\section*{Does the sidewall dose formula for plasma doping hold for a wall that is not quite vertical?}

\subsection*{Question}

I am estimating the dose that BF$_2^+$ ions deliver to the walls of a gap between two fins. The gap is $w=20$~nm wide and $H=100$~nm deep, the sheath voltage is $V=1$~kV, and the transverse ion temperature, in energy units, is $T=0.1$~eV. For a normal energy $eV\gg T$, with $e$ the elementary charge, I have the ratio of the flux on one sidewall at depth $z$ to the flux on the top surface as
\begin{equation}
R_0(z)=\sqrt{\frac{T}{4\pi eV}}\left[1-\exp\left(-\frac{eV}{T}\,\frac{w^2}{z^2}\right)\right].
\label{eq:vertical}
\end{equation}
With my numbers this is $0.282\,\%$ at the foot of the wall, so a top dose of $10^{15}\ \mathrm{cm^{-2}}$ puts $2.82 \times 10^{12}\ \mathrm{cm^{-2}}$ there.

The formula contains no wall angle, so I take it to assume vertical walls. Where does that assumption enter, and what is the first correction if a wall is a fraction of a degree off vertical? May I ignore it on the grounds that the cosine of such an angle is so close to 1?

\subsection*{Answer}

The cosine is the wrong measure, because the wall angle $\alpha$ has to be compared with the angular spread of the ions, $\sqrt{T/eV}$. Where the opposite fin casts no shadow, the first correction multiplies your result by $1+\alpha\sqrt{\pi eV/T}$, with $\alpha$ in radians and positive for a gap that narrows downwards. With your numbers an assumed taper of $0.1^\circ$ raises the wall dose by $30.9\,\%$ at first order. The flux on an inclined wall can also be found in closed form, which puts a bound on the error of this estimate.

\subsubsection*{Premises}

Let $z$ point down from the plane of the fin tops, $x$ across the gap and $y$ along it. The mouth of the gap is the strip $0<x<w$ at $z=0$. Equation~\eqref{eq:vertical} follows from six premises.
\begin{enumerate}
\item The ions are singly charged, have mass $M$, and cross the plane $z=0$ with one common normal speed $v_z=\sqrt{2eV/M}$. The condition $eV\gg T$ is used here, to set the thermal spread of the normal energy to zero.
\item The sheath is collisionless and its field is normal to the wafer. The transverse velocity $v_x$ therefore keeps its Maxwellian distribution, with zero mean and variance $T/M$. The flux $\Gamma_0$ through the plane $z=0$ is uniform and steady.
\item Inside the gap there are neither fields nor collisions, so the paths are straight.
\item Each ion is counted where it first meets a surface. All fluxes and doses below are thus incident ones.
\item The gap is infinitely long in $y$, and its walls are smooth planes that do not meet above the floor.
\item The walls are vertical.
\end{enumerate}
I keep the first five and drop the sixth.

By premise 5 the motion along $y$ has no effect on where an ion lands in the cross-section. A path is then described by its entry point $x_0$ and its slope $s=-v_x/v_z$, which is positive for an ion moving towards the left wall. Since all ions share one $v_z$, weighting by flux leaves the distribution of $v_x$ unchanged. Putting $v_x^2=2eVs^2/M$ into the Maxwellian factor $\exp(-Mv_x^2/2T)$ and normalising gives
\begin{equation}
p(s)=\frac{1}{\sqrt{\pi}\,\theta}\exp\left(-\frac{s^2}{\theta^2}\right),
\qquad
\theta=\sqrt{\frac{T}{eV}} .
\label{eq:slopes}
\end{equation}
The mass has cancelled. Each BF$_2^+$ ion carries one boron atom and the flux is steady, so the flux ratios below are also the ratios of incident boron dose.

\subsubsection*{Where the vertical wall enters}

Let the left wall be the plane $x=tz$, with $t=\tan\alpha$. Positive $\alpha$ is a taper, in which the foot of the wall moves into the gap, and negative $\alpha$ is an overhang. The width $w$ is measured at the mouth. The right wall may have an angle of its own; since $p(s)$ is even, its flux follows from the same formulas by reflection.

An ion moves along $x=x_0-sz$ and meets the plane of the left wall at the depth $z$ for which
\begin{equation}
x_0=(s+t)\,z .
\label{eq:hit}
\end{equation}
It has to come through the mouth, $0<x_0<w$, so the slopes that reach depth $z$ are
\begin{equation}
-t<s<\frac{w}{z}-t .
\label{eq:window}
\end{equation}
No further condition is needed. The cross-section is a trapezoid, which is convex, so the straight line from a point of the mouth to a point of the wall stays inside the gap. The opposite fin therefore acts through the position of its upper edge, and the angle of its wall drops out.

At fixed $s$, Eq.~\eqref{eq:hit} shows that the ions landing between $z$ and $z+dz$ entered through a strip of width $dx_0=(s+t)\,dz$. Per unit length of the gap, those with slopes in $ds$ arrive at the rate $\Gamma_0\,p(s)\,ds\,(s+t)\,dz$. They are spread over a strip of wall of width $dz/\cos\alpha$. Dividing by this width and by $\Gamma_0$, and summing over the slopes of Eq.~\eqref{eq:window}, gives the sidewall-to-top ratio
\begin{equation}
R(z,\alpha)=\cos\alpha\int_{-t}^{\,w/z-t}(s+t)\,p(s)\,ds .
\label{eq:master}
\end{equation}
For $\alpha=0$ the integrand is $s\,p(s)$, and
\begin{equation}
R_0=R_\infty\left(1-e^{-q^2}\right),
\qquad
R_\infty=\frac{\theta}{2\sqrt{\pi}},
\qquad
q=\frac{w}{\theta z}.
\label{eq:zero}
\end{equation}
This is Eq.~\eqref{eq:vertical}. The factor $R_\infty$ is the ratio for a vertical wall with nothing opposite it, and the bracket is the shadow of the other fin. The shadow sets in around the depth $z_s=w/\theta$, where $q=1$.

Comparing Eqs.~\eqref{eq:master} and \eqref{eq:zero} shows that premise 6 was used in four places:
\begin{itemize}
\item in the weight, the rate at which an ion closes on the wall per unit depth, which was $s$ instead of $s+t$;
\item in the lower limit, which was $0$ instead of $-t$, so that ions drifting towards the right were excluded;
\item in the upper limit, the steepest slope that clears the opposite edge, which was $w/z$ instead of $w/z-t$;
\item in the area of the wall, where $\cos\alpha$ was 1.
\end{itemize}
Your argument about the cosine covers the last of these. In the first, $t$ is added to the slope. Above the shadow, $z<z_s$, the slopes that reach the wall have the typical size $\theta$, so the relative change there is of order $t/\theta$.

\subsubsection*{The first correction}

Differentiate Eq.~\eqref{eq:master} with respect to $\alpha$ at $\alpha=0$, where $dt/d\alpha=1$, using the Leibniz rule for an integral with moving limits. The cosine contributes nothing, since its derivative vanishes at zero. The lower limit contributes nothing, since the integrand vanishes there. The weight and the upper limit leave
\begin{equation}
\left.\frac{\partial R}{\partial\alpha}\right|_{\alpha=0}
=\int_0^{w/z}p(s)\,ds-\frac{w}{z}\,p\!\left(\frac{w}{z}\right)
=\frac{1}{2}\operatorname{erf}q-\frac{q}{\sqrt{\pi}}\,e^{-q^2}.
\label{eq:derivative}
\end{equation}
The first term is the fraction of slopes that already reached the vertical wall, each of which gains the extra weight $t$. The second is the loss of the steepest paths, which the opposite edge now cuts off.

Dividing by Eq.~\eqref{eq:zero} gives the relative correction $\delta$:
\begin{equation}
R=R_0\left[1+\delta+O(\alpha^2)\right],
\qquad
\delta=\alpha\sqrt{\frac{\pi eV}{T}}\;K(q),
\label{eq:first}
\end{equation}
with
\begin{equation}
K(q)=\frac{\operatorname{erf}q-2q\,e^{-q^2}/\sqrt{\pi}}{1-e^{-q^2}}
=\frac{2}{\sqrt{\pi}}\,
\frac{\int_0^q u^2e^{-u^2}\,du}{\int_0^q u\,e^{-u^2}\,du}.
\label{eq:K}
\end{equation}
The second form, obtained by integrating by parts, shows $K$ to be $2/\sqrt{\pi}$ times the mean of $u$ over $0<u<q$ with the weight $u\,e^{-u^2}$. This mean is positive, and it rises with $q$, because raising the upper limit adds weight above the existing mean. At first order a taper therefore increases the dose at every depth, and the relative increase is largest near the mouth.

For $q\to\infty$, far above the shadow, $K\to1$. The correction is then an added flux ratio of $\alpha/2$: half of the ions move towards the wall, and each has its weight raised by $\alpha$. At the depth $z_s$ the factor has fallen to $K(1)=0.676$. For $q\to0$, deep in the shadow, $K\to4q/(3\sqrt{\pi})$ and $\delta\to\frac{4}{3}\alpha\,(eV/T)(w/z)$.

The coefficient $\sqrt{\pi eV/T}$ grows with the ratio that premise 1 requires to be large. At fixed $T$, raising the voltage thus makes the unshadowed dose more sensitive to the wall angle.

\subsubsection*{The closed form and the error of the first correction}

Measure the wall slope in units of the angular spread, $a=t/\theta$, and substitute $u=(s+t)/\theta$ in Eq.~\eqref{eq:master}:
\begin{equation}
R=R_\infty\cos\alpha\;G(a,q),
\qquad
G(a,q)=2\int_0^q u\,e^{-(u-a)^2}\,du .
\label{eq:scaled}
\end{equation}
Writing $u=(u-a)+a$ splits the integral into an elementary part and an error function,
\begin{equation}
G(a,q)=e^{-a^2}-e^{-(q-a)^2}
+\sqrt{\pi}\,a\left[\operatorname{erf}a+\operatorname{erf}(q-a)\right].
\label{eq:closed}
\end{equation}
Under premises 1 to 5 this holds for either sign of $\alpha$, with no expansion in the angle. Without the shadow, $q\to\infty$, it becomes
\begin{equation}
g(a)=e^{-a^2}+\sqrt{\pi}\,a\,(1+\operatorname{erf}a).
\label{eq:g}
\end{equation}

The difference between $g$ and $G$ is the part of the integral beyond $u=q$. Suppose that $a\le q/2$, which is the condition $t\le w/(2z)$. Then every $u\ge q$ satisfies $u\le2(u-a)$, and
\begin{equation}
0\le g-G\le4\int_q^\infty(u-a)\,e^{-(u-a)^2}\,du
=2e^{-(q-a)^2}\le2e^{-q^2/4}.
\label{eq:shadow}
\end{equation}
Where this bound is small, the dose on an inclined wall is independent of depth to within $2e^{-q^2/4}R_\infty$, and to this accuracy the angle enters through the factor $\cos\alpha\;g(a)$.

Differentiating Eq.~\eqref{eq:g} gives $g'=\sqrt{\pi}\,(1+\operatorname{erf}a)$ and $g''=2e^{-a^2}$. Taylor's theorem with the integral remainder then yields
\begin{equation}
g(a)=1+\sqrt{\pi}\,a+\rho(a),
\qquad
\rho(a)=2\int_0^a(a-u)\,e^{-u^2}\,du .
\label{eq:taylor}
\end{equation}
The remainder is even in $a$, and since $0<e^{-u^2}\le1$ it obeys
\begin{equation}
0\le\rho(a)\le a^2 ,
\label{eq:rho}
\end{equation}
with $\rho/a^2\to1$ as $a\to0$. For a taper, $\rho$ is the part of Eq.~\eqref{eq:master} that comes from $-t<s<0$: these ions drift to the right, but the wall advances to the right faster and intercepts them. The unshadowed ratio is
\begin{equation}
\frac{R}{R_\infty}=\cos\alpha+\sqrt{\frac{\pi eV}{T}}\,\sin\alpha+\rho(a)\cos\alpha .
\label{eq:split}
\end{equation}

Because $\rho$ is not negative, the linear form of $g$ underestimates the gain on a taper and overestimates the loss under an overhang. By Eq.~\eqref{eq:rho}, the ratio of the remainder to the linear term is at most $|a|/\sqrt{\pi}$. The remainder is thus no more than a tenth of the linear term if
\begin{equation}
|\tan\alpha|\le\frac{\sqrt{\pi}}{10}\sqrt{\frac{T}{eV}} .
\label{eq:range}
\end{equation}

The evenness of $\rho$ also settles the case of a taper much larger than the angular spread. It implies $g(a)-g(-a)=2\sqrt{\pi}\,a$, and $2\sqrt{\pi}\,aR_\infty\cos\alpha=\sin\alpha$, so the unshadowed ratio can be written as
\begin{equation}
R=\sin\alpha+R_\infty\cos\alpha\;g(-a).
\label{eq:large}
\end{equation}
For $a>0$, using $(u+a)^2>u^2+a^2$ in the integral of Eq.~\eqref{eq:scaled} gives $0<g(-a)<e^{-a^2}$. Hence for $a\gg1$ the ratio tends to $\sin\alpha$, the projection of a parallel beam on the inclined wall, which contains neither $T$ nor $V$. The slope $g'$ doubles between $a=0$ and $a\gg1$, as the share of ions that close on the wall rises from one half to all of them.

The wall angle $\alpha$ runs from overhang to taper in the plot, which shows $R/R_\infty$ at the foot of your wall, with $w=20$~nm, $z=H=100$~nm, $V=1$~kV and $T=0.1$~eV held fixed. The first-order line follows the closed form between the marks at $\pm0.102^\circ$, the limits of Eq.~\eqref{eq:range}, but falls increasingly below it outside them and turns negative under an overhang of more than $0.32^\circ$. The closed form stays positive and approaches the result for a parallel beam, which is $R=\sin\alpha$ on a taper and zero under an overhang.

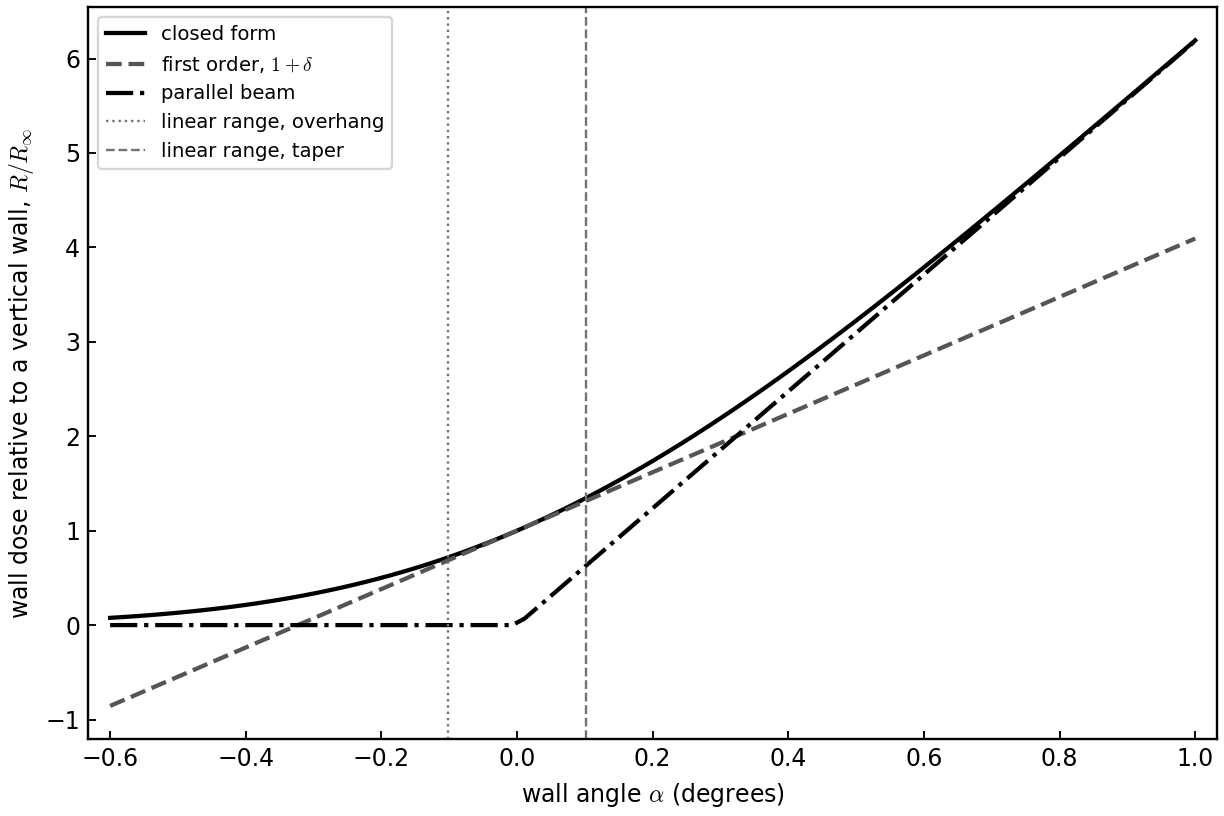

\subsubsection*{The size of the correction in your gap}

Your values give $\theta=0.0100$, which as an angle is $0.573^\circ$, and $R_\infty=0.282\,\%$. The shadow depth is $z_s=2\ \mu\mathrm{m}$, so $q\ge20$ over the whole wall. The condition for Eq.~\eqref{eq:shadow} holds down to the floor for any angle up to $\arctan(w/2H)=5.71^\circ$, the angle at which a symmetric taper closes the gap. In that range $g-G$ is at most $7.4 \times 10^{-44}$. The shadow is therefore negligible at every depth of your gap, and Eq.~\eqref{eq:first} applies with $K=1$:
\begin{equation}
\delta=177\,\alpha\quad(\alpha\ \text{in radians}).
\label{eq:number}
\end{equation}
The first correction reaches a tenth at $|\alpha|=0.032^\circ$, and the range of Eq.~\eqref{eq:range} extends to $|\alpha|=0.102^\circ$.

You give no wall angle, so I take assumed model values of $\pm0.1^\circ$, $\pm0.5^\circ$ and $1^\circ$; the doses that follow belong to this model. In the table $H\tan\alpha$ is the displacement of the foot of the wall, $1+\delta$ is the first-order estimate of $R/R_\infty$, and the last two columns come from Eqs.~\eqref{eq:scaled} and \eqref{eq:closed} at $z=H$, with your top dose.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$\alpha$ (degrees) & $H\tan\alpha$ (nm) & $a$ & $1+\delta$ & $R/R_\infty$ & wall dose (cm$^{-2}$)\\
\hline
$-0.5$ & $-0.873$ & $-0.873$ & $-0.547$ & $0.131$ & $3.70 \times 10^{11}$\\
$-0.1$ & $-0.175$ & $-0.175$ & $0.691$ & $0.721$ & $2.03 \times 10^{12}$\\
$0$ & $0$ & $0$ & $1$ & $1$ & $2.82 \times 10^{12}$\\
$0.1$ & $0.175$ & $0.175$ & $1.31$ & $1.34$ & $3.78 \times 10^{12}$\\
$0.5$ & $0.873$ & $0.873$ & $2.55$ & $3.22$ & $9.10 \times 10^{12}$\\
$1$ & $1.75$ & $1.75$ & $4.09$ & $6.19$ & $1.75 \times 10^{13}$\\
\hline
\end{tabular}
\end{center}

At $\alpha=0.1^\circ$, which lies inside the range of Eq.~\eqref{eq:range}, the terms of Eq.~\eqref{eq:split} can be compared one by one. The cosine differs from 1 by $1.5 \times 10^{-6}$. The first correction adds $30.9\,\%$ of $R_\infty$. The remainder adds $3.03\,\%$, against the bound $a^2=3.05\,\%$, and the total increase is $34.0\,\%$.

The larger angles lie outside that range and call for the closed form. At $-0.5^\circ$ the first-order estimate is negative, whereas the wall still receives $13.1\,\%$ of the vertical-wall dose. At $1^\circ$ the first-order estimate falls short of the true factor of $6.19$, and Eq.~\eqref{eq:large} is the useful form: $R=1.75\,\%$, which exceeds $\sin\alpha$ by $0.089\,\%$ of its value. Solving Eq.~\eqref{eq:split} for $R=2R_\infty$ shows that the dose doubles at a taper of $0.259^\circ$, when the foot of the wall has moved by $0.45$~nm. It halves at $\alpha=-0.200^\circ$.

\subsubsection*{Consequences for dose control}

\emph{Response to voltage and temperature.} At fixed $\alpha$ the unshadowed ratio is proportional to $\theta\,g(t/\theta)$. Its derivative with respect to $\theta$ is $g-ag'=e^{-a^2}$, and $\theta$ varies as $\sqrt{T/V}$, so
\begin{equation}
\frac{\partial\ln R}{\partial\ln T}=-\frac{\partial\ln R}{\partial\ln V}=\frac{\eta}{2},
\qquad
\eta=\frac{e^{-a^2}}{g(a)} .
\label{eq:eta}
\end{equation}
A vertical wall has $\eta=1$, which is the $V^{-1/2}$ law of Eq.~\eqref{eq:vertical}. The factor is $\eta=0.724$ at $0.1^\circ$ and $0.0077$ at $1^\circ$. A taper thus weakens the control that the voltage has over the wall dose at fixed top dose. Under an overhang $g(a)<e^{-a^2}$, so $\eta>1$ and the dependence is stronger than the square-root law.

\emph{Temperature inferred from a wall dose.} Solving $R=\sqrt{T/(4\pi eV)}$ for the temperature, when the wall is in fact inclined, returns $T_{\mathrm{app}}=T\,(R/R_\infty)^2$. In place of $0.1$~eV this gives $0.179$~eV for the $0.1^\circ$ taper and $3.83$~eV for the $1^\circ$ taper. One unshadowed dose ratio cannot fix both $T$ and $\alpha$. The voltage dependence in Eq.~\eqref{eq:eta} supplies a second relation, since it depends on $a$ alone.

\emph{Share of the ions that reach the walls.} For a symmetric taper each wall has the area $H/\cos\alpha$ per unit length of gap, while the mouth has the area $w$. Without shadowing, the two walls together take the fraction
\begin{equation}
f=\frac{2H}{w}\,R_\infty\,g(a)
\label{eq:share}
\end{equation}
of the ions that enter, and the floor takes the rest. This fraction is $2.82\,\%$ for vertical walls, $3.78\,\%$ at $0.1^\circ$ and $17.5\,\%$ at $1^\circ$.

\emph{A leaning gap.} If the two walls are parallel but inclined, one has the angle $\alpha$ and the other $-\alpha$. Equation~\eqref{eq:split} then gives
\begin{equation}
R(\alpha)-R(-\alpha)=\sin\alpha,
\qquad
\frac{R(\alpha)+R(-\alpha)}{2}=R_\infty\cos\alpha\,\left[1+\rho(a)\right].
\label{eq:lean}
\end{equation}
The first correction cancels in the mean of the two walls and appears in full in their difference. For a lean of $0.1^\circ$ in your gap, the mean wall dose rises by $3.03\,\%$, while one wall receives $1.86$ times the dose of the other.